# The Mössbauer isomer shift and its calibration constant

## Premises

**Student:** The gamma ray comes from the nucleus. Why should its energy depend on whether a tin atom sits in SnO or in SnO₂?

**Lecturer:** The photon carries the energy difference of the whole system, nucleus and electrons together. If the two nuclear states have different charge distributions, the electrons are bound with different energies in them, and that difference depends on the electron density at the nucleus. We will turn this into a formula under four premises.

1. The nucleus has charge $Ze$, with $e>0$, and is centred at the origin. Its charge density is $Ze\,w_g(r)$ in the ground state and $Ze\,w_e(r)$ in the excited state. Both $w_g$ and $w_e$ are spherical, integrate to one and vanish beyond a radius $r_c$. Quadrupole and magnetic splittings are left out.
2. The electrons feel the electrostatic potential of the nucleus. Its change on excitation is treated in first-order perturbation theory, starting from a nondegenerate electronic state belonging to the finite ground-state nucleus.
3. Emission and absorption are recoil-free, and any shift from lattice vibrations is the same in source and absorber.
4. The source moves along the beam with velocity $v$, counted positive toward the absorber, and we work to first order in $v/c$.

Units are SI. The symbol $\rho$ denotes the number density of electrons, a positive quantity, and $\Delta$ means excited state minus ground state.

## The transition energy

**Student:** Where does the nuclear size enter the electronic energy?

**Lecturer:** It enters through the potential energy of one electron in the field of nuclear state $j=g,e$. Coulomb's law and Poisson's equation give

$$V_j(\mathbf r)=-\frac{Ze^2}{4\pi\varepsilon_0}\int\frac{w_j(r')}{|\mathbf r-\mathbf r'|}\,d^3r',\qquad \nabla^2V_j=\frac{Ze^2}{\varepsilon_0}\,w_j. \tag{1}$$

Exciting the nucleus adds $\sum_i\Delta V(\mathbf r_i)$ to the electronic Hamiltonian, where $\Delta V=V_e-V_g$ and the sum runs over the electrons. The first-order energy change is the expectation value of this sum. If $E_0$ is the transition energy of the bare nucleus, the transition energy in the solid is

$$E=E_0+\int\rho(\mathbf r)\,\Delta V(r)\,d^3r. \tag{2}$$

**Student:** That looks like Schrödinger theory. Why should I trust it for an atom as heavy as tin?

**Lecturer:** In the Dirac Hamiltonian the electrostatic potential multiplies the unit matrix in spinor space. Its expectation value is therefore still the integral in (2), with $\rho$ built from the squared moduli of all four spinor components. Relativity changes the density that goes into (2) and leaves the form of (2) alone.

**Student:** But the integral runs over all space, so I seem to need the density throughout the crystal.

**Lecturer:** By Gauss's law, a spherical charge acts outside itself like a point charge. Beyond $r_c$ both potentials equal $-Ze^2/(4\pi\varepsilon_0r)$, so $\Delta V$ vanishes there and the integral is confined to the nucleus. Since $\Delta V$ is spherical, we may also replace $\rho$ by its average over directions.

Now add a fifth premise, which we will later remove: the density is constant for $r\le r_c$. It then comes out of the integral, and what remains is $\int\Delta V\,d^3r$.

**Student:** For that you need the shape of the nucleus, which you have not specified.

**Lecturer:** One moment of the shape suffices. Apply Green's second identity to the functions $r^2$ and $\Delta V$ in a sphere larger than $r_c$. The surface terms vanish, because $\Delta V$ and its gradient are zero on that surface. Hence

$$\int\Delta V\,\nabla^2r^2\,d^3r=\int r^2\,\nabla^2\Delta V\,d^3r.$$

On the left, $\nabla^2r^2=6$. On the right, insert Poisson's equation from (1) and define the mean-square charge radius $\langle r^2\rangle_j=\int r^2w_j\,d^3r$. The result is

$$\int\Delta V\,d^3r=\frac{Ze^2}{6\varepsilon_0}\,\Delta\langle r^2\rangle, \tag{3}$$

and (2) becomes

$$E=E_0+\frac{Ze^2}{6\varepsilon_0}\,\rho\,\Delta\langle r^2\rangle. \tag{4}$$

**Student:** The interaction is attractive, yet your correction is positive when the nucleus grows. Have you lost a sign?

**Lecturer:** Moving nuclear charge outward makes the attractive well shallower. The electrons are then less strongly bound in the excited state, which raises that state and increases the transition energy, as (4) says.

## From an energy to a velocity

**Student:** Equation (4) contains $E_0$, and I have no bare nucleus to measure it on.

**Lecturer:** It cancels when we compare two solids containing the same isotope. Write (4) for the absorber and for the source, and subtract:

$$E_{\rm abs}-E_{\rm src}=\frac{Ze^2}{6\varepsilon_0}\,\Delta\langle r^2\rangle\,(\rho_{\rm abs}-\rho_{\rm src}). \tag{5}$$

Call the photon energy of the source at rest $E_\gamma=E_{\rm src}$. By the relativistic Doppler formula, the absorber receives from the approaching source the energy

$$E_\gamma\sqrt{\frac{1+v/c}{1-v/c}}=E_\gamma\left(1+\frac vc+\frac{v^2}{2c^2}+\dots\right).$$

The isomer shift $\delta$ is defined as the velocity at which this energy equals $E_{\rm abs}$. To first order, $\delta=c\,(E_{\rm abs}-E_{\rm src})/E_\gamma$. Inserting (5) gives

$$\boxed{\;\delta=a\,(\rho_{\rm abs}-\rho_{\rm src}),\qquad a=\frac{Ze^2c\,\Delta\langle r^2\rangle}{6\varepsilon_0E_\gamma}\;} \tag{6}$$

The calibration constant $a$ has the dimension of velocity times volume. It contains no property of the absorber, so one value serves for all absorbers measured on this transition.

**Student:** So a positive shift means more electron density in the absorber?

**Lecturer:** It does if $\Delta\langle r^2\rangle>0$. If the nucleus shrinks on excitation, $a$ is negative and the same density difference gives a negative shift.

**Student:** I would prefer a radius to a second moment. Can you express $a$ through a change of radius?

**Lecturer:** That requires a shape, so take a uniformly charged sphere of radius $R$, with $w=3/(4\pi R^3)$ inside. Then

$$\langle r^2\rangle=\frac{3}{R^3}\int_0^Rr^4\,dr=\frac35R^2.$$

If the excited nucleus has radius $R+\Delta R$, the difference is $\tfrac35[2R\,\Delta R+(\Delta R)^2]$. To first order in $\Delta R/R$,

$$\Delta\langle r^2\rangle=\frac65R^2\,\frac{\Delta R}{R},\qquad a=\frac{Ze^2cR^2}{5\varepsilon_0E_\gamma}\,\frac{\Delta R}{R}. \tag{7}$$

The term dropped from $\Delta\langle r^2\rangle$ is $\Delta R/(2R)$ times the term kept.

## When the density is not constant

**Student:** I object to the fifth premise. The potential is deepest inside the nucleus, so why should the wavefunction be flat there?

**Lecturer:** We can drop that premise. For $\Delta\langle r^2\rangle\neq0$, define the effective density

$$\bar\rho=\frac{\int\rho\,\Delta V\,d^3r}{\int\Delta V\,d^3r}.$$

Equations (2) and (3) then give (4), (5) and (6) with $\bar\rho$ in place of $\rho$, and with the same $a$.

**Student:** That hides the difficulty in a definition. To calculate $\bar\rho$ I need $\Delta V$, which contains the unknown $\Delta R$.

**Lecturer:** To first order, $\Delta R$ cancels from the ratio. Inside the uniform sphere, the solution of (1) that joins the outer Coulomb potential is

$$V(r)=-\frac{Ze^2}{8\pi\varepsilon_0R}\left(3-\frac{r^2}{R^2}\right). \tag{8}$$

Differentiating with respect to $R$ at fixed $r$ gives

$$\Delta V=\frac{3Ze^2\,\Delta R}{8\pi\varepsilon_0R^2}\left(1-\frac{r^2}{R^2}\right)\qquad(r\le R).$$

Put $x=r/R$ and use $\int_0^1x^2(1-x^2)\,dx=2/15$. The volume integral of $\Delta V$ is then $Ze^2R\,\Delta R/(5\varepsilon_0)$, in agreement with (3) and (7), and the ratio becomes

$$\bar\rho=\frac{15}{2}\int_0^1\rho(Rx)\,x^2(1-x^2)\,dx. \tag{9}$$

## The Dirac density at the nucleus

**Student:** Then show me how much $\rho$ varies, and how much relativity changes it.

**Lecturer:** Take a model of a valence $s_{1/2}$ electron. Near the nucleus it moves in the unscreened nuclear potential, and we set its binding energy to zero, so that its total energy is $mc^2$, with $m$ the electron mass. Define

$$\zeta=Z\alpha,\qquad \mu=\frac{mcR}{\hbar},\qquad u(x)=-\frac{RV}{\hbar c},$$

where $\alpha=e^2/(4\pi\varepsilon_0\hbar c)$ is the fine-structure constant. From (8), $u=\zeta(3-x^2)/2$ inside the nucleus, while $u=\zeta/x$ outside. The radial Dirac equations for the large component $G$ and the small component $F$ are

$$\frac{dG}{dx}=(2\mu+u)F,\qquad \frac{dF}{dx}+\frac{2F}{x}=-uG, \tag{10}$$

and the density is proportional to $G^2+F^2$.

Inside, insert the regular series $G=\sum_kG_kx^{2k}$ and $F=\sum_kF_kx^{2k+1}$, with $k\ge0$ and $G_0=1$. Comparing powers, with $G_{-1}=F_{-1}=0$, gives

$$(2k+3)F_k=-\tfrac32\zeta\,G_k+\tfrac12\zeta\,G_{k-1},$$

$$(2k+2)G_{k+1}=\left(2\mu+\tfrac32\zeta\right)F_k-\tfrac12\zeta\,F_{k-1}. \tag{11}$$

The first coefficients are $F_0=-\zeta/2$ and $G_1=-\zeta\mu/2-3\zeta^2/8$. The coefficient of $x^2$ in the density is $2G_1+F_0^2$, so

$$\frac{\rho(Rx)}{\rho(0)}=1-\left(\frac{\zeta^2}{2}+\zeta\mu\right)x^2+\dots$$

The density therefore falls as we leave the centre. By (9), the ratio of the effective density to the central density is

$$\eta=\frac{15}{2}\int_0^1(G^2+F^2)\,x^2(1-x^2)\,dx. \tag{12}$$

**Student:** That fixes the shape. You chose $G_0=1$ by hand, so you still cannot compare the height with a nonrelativistic density.

**Lecturer:** For the height we follow the solution outward. Write $P=xG$, $Q=xF$ and $D=x\,d/dx$. For $x>1$, equations (10) become

$$DP=P+(2\mu x+\zeta)Q,\qquad DQ=-Q-\zeta P. \tag{13}$$

The second gives $P=-(D+1)Q/\zeta$. Substituting this in the first gives

$$D^2Q+(2\zeta\mu x-\sigma^2)Q=0,\qquad \sigma=\sqrt{1-\zeta^2}.$$

With $y=\sqrt{8\zeta\mu x}$ we have $D=\tfrac12y\,d/dy$, and this is Bessel's equation of order $2\sigma$. We take $\tfrac12<\sigma<1$, so that the order is not an integer and the general solution is

$$Q=C_+J_{2\sigma}(y)+C_-J_{-2\sigma}(y).$$

Both components are continuous at the nuclear surface. At $y_R=\sqrt{8\zeta\mu}$ this requires

$$Q=F(1),\qquad \frac y2\frac{dQ}{dy}=-F(1)-\zeta G(1), \tag{14}$$

and these two linear equations fix $C_+$ and $C_-$.

**Student:** Why not avoid the matching by using a point nucleus?

**Lecturer:** For a point nucleus the term in $C_-$ behaves as $x^{-\sigma}$ and is not square-integrable at the origin, so it has to be discarded. The other term gives $Q\propto x^{\sigma}$, and hence a density proportional to $x^{2\sigma-2}$. This diverges at the origin and leaves no central value to insert in (6).

The Schrödinger problem has no such divergence. It follows from (10) by dropping $u$ beside $2\mu$, which removes $\zeta$ from the first equation of (13) and replaces $\sigma$ by one. For a point nucleus its regular solution is $Q=J_2(y)$. Near the origin $J_2\to y^2/8=\zeta\mu x$, so $P\to-2\mu x$, and the central value of $G^2$ is $4\mu^2$.

**Student:** A state of zero binding energy cannot be normalised. How do you put the two solutions on one scale?

**Lecturer:** By one more premise of the model: the orbital has the same amplitude of oscillation at large $y$ in both theories. In that region $P\to-(y/2\zeta)\,dQ/dy$, so equal amplitudes of $Q$ mean equal amplitudes of $P$. The asymptotic form

$$J_\nu(y)\to\sqrt{\frac{2}{\pi y}}\,\cos\left(y-\frac{\nu\pi}{2}-\frac\pi4\right)$$

shows that the two Bessel functions in $Q$ differ in phase by $2\pi\sigma$. Their sum has $N$ times the amplitude of $J_2$, where

$$N^2=C_+^2+C_-^2+2C_+C_-\cos2\pi\sigma.$$

Dividing the Dirac solution by $N$ makes its central density $1/N^2$, to be compared with $4\mu^2$. The ratio of the central densities is therefore $S_0$, and the ratio of the effective Dirac density to the central Schrödinger density of a point nucleus is $S$, with

$$S_0=\frac{1}{4\mu^2N^2},\qquad S=\eta\,S_0. \tag{15}$$

## Calibration

**Student:** A measured shift is the product of a nuclear factor and an electronic factor. How can you get either one from it?

**Lecturer:** We supply the electronic factor by calculation. Measure the shifts $\delta_i$ of several absorbers against one source, and compute for each the density difference $n_i$ between absorber and source. Suppose that the effective densities obey

$$\bar\rho_i-\bar\rho_{\rm src}=S\,n_i$$

with one factor $S$ for all of them. If the $n_i$ are themselves differences of effective Dirac densities, then $S=1$. If they are central Schrödinger densities, our model gives the factor (15), provided that the compounds differ in the occupation of the valence $s$ orbital and share the same core. The core contribution then cancels in the difference.

Equation (6) now reads $\delta_i=aS\,n_i$. Fit the line $\delta_i=s\,n_i+d$, where $d$ allows for a common zero offset of the velocity readings. Setting the derivatives of $\sum_i(\delta_i-sn_i-d)^2$ with respect to $s$ and $d$ to zero gives

$$s=\frac{\sum_i(n_i-n_{\rm m})(\delta_i-\delta_{\rm m})}{\sum_i(n_i-n_{\rm m})^2},\qquad d=\delta_{\rm m}-s\,n_{\rm m}, \tag{16}$$

where the subscript m marks the arithmetic mean and the $n_i$ are not all equal. Identifying $s$ with $aS$ and solving (6) for the nuclear factor gives

$$\boxed{\;a=\frac sS,\qquad \Delta\langle r^2\rangle=\frac{6\varepsilon_0E_\gamma}{Ze^2c}\,\frac sS\;} \tag{17}$$

**Student:** If my points fall on a good straight line, surely that confirms my densities.

**Lecturer:** It does not confirm their scale. Multiply every $n_i$ by a constant: by (16) the slope is divided by that constant, while each product $s\,n_i$, the intercept and all the residuals stay the same. Shifts predicted from the line are thus unaffected by a common scale error in the densities. The inferred $\Delta\langle r^2\rangle$ is divided by that same constant, so the nuclear result requires densities on the right scale.

## A model of ¹¹⁹Sn in SnO against SnO₂

**Student:** Put in numbers, so that I can see the size of each factor.

**Lecturer:** Take $Z$ = 50 and mass number $A$ = 119. For the model nucleus assume $E_\gamma$ = 24 keV and $R=r_0A^{1/3}$, with an assumed $r_0$ = 1.2 fm. Then $R$ = 5.90 fm, $\zeta$ = 0.365, $\mu$ = 0.0153 and $\sigma$ = 0.931, which lies in the required range.

Summing the series (11) through $k=5$ gives $G(1)$ = 0.960 and $F(1)$ = −0.142. The integral (12) gives $\eta$ = 0.973, so the effective density lies 2.7 percent below the central one. The matching (14) and the ratios (15) give $S_0$ = 2.33 and $S$ = 2.27.

Compared with the nearly flat Schrödinger density, the Dirac density of the valence electron is more than twice as high throughout the nucleus, as the figure shows for $Z$ = 50 and $R$ = 5.90 fm, with all solutions scaled to the same amplitude at large $y$ and the central Schrödinger density as the unit. For a point nucleus the Dirac density grows without limit toward the origin, while for the finite nucleus it levels off at $S_0$. The horizontal line marks $S$, the average of the finite-nucleus curve with the weight in (9).

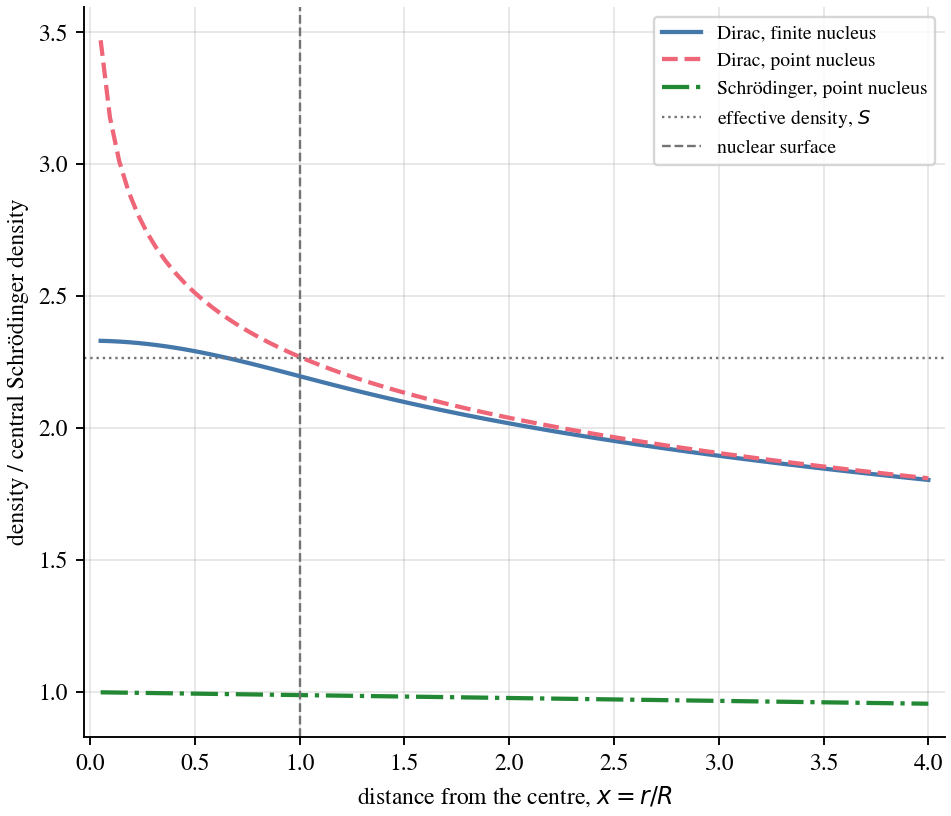

For the solids, assume that one valence $s$ electron contributes a central Schrödinger density of 20 $a_0^{-3}$, where $a_0$ is the Bohr radius. The source is a model SnO₂ site. Four calibration absorbers have assumed extra $s$ occupations $q_i$ relative to it, and their velocity readings are made up for this exercise. Every result below belongs to this model and is not a measured property of the oxides.

| Absorber | $q_i$ | $n_i$ in $a_0^{-3}$ | $\delta_i$ in mm/s |
|---|---|---|---|
| 1 (model SnO₂) | 0 | 0 | 0.02 |
| 2 | 0.25 | 5.0 | 0.98 |
| 3 | 0.5 | 10.0 | 2.03 |
| 4 | 1 | 20.0 | 3.99 |

The fit (16) gives $s$ = 0.199 $a_0^3$ mm/s and $d$ = 0.012 mm/s. From (17), the calibration constant is $a$ = 0.0878 $a_0^3$ mm/s, and $\Delta\langle r^2\rangle$ = 0.00691 fm². Equation (7) converts this to $\Delta R/R$ = 1.65 × 10⁻⁴. The sign is positive, so the model nucleus expands on excitation.

**Student:** And what does the calibration predict for SnO?

**Lecturer:** Represent its divalent tin by a site with an assumed 0.7 more valence $s$ electrons than the tetravalent site of SnO₂. The Schrödinger density difference is then 14.0 $a_0^{-3}$, and multiplication by $S$ gives an effective difference of 31.7 $a_0^{-3}$. The offset $d$ cancels between the two absorbers, and (6) gives the shift of model SnO against model SnO₂ as $\delta$ = +2.79 mm/s.

The corresponding energy difference is $E_\gamma\delta/c$ = 2.23 × 10⁻⁷ eV. The quadratic Doppler term that we dropped is $\delta/(2c)$ = 4.7 × 10⁻¹² times the linear one, and the term dropped from $\Delta\langle r^2\rangle$ in (7) is 8.3 × 10⁻⁵ times the term kept.

**Student:** Suppose I had ignored relativity and taken the slope itself for $a$.

**Lecturer:** You would have predicted the same shift, since $S$ cancels between the calibration constant and the density difference. For $\Delta\langle r^2\rangle$ you would have obtained 0.0157 fm² in place of 0.00691 fm², too large by the factor $S$ = 2.27.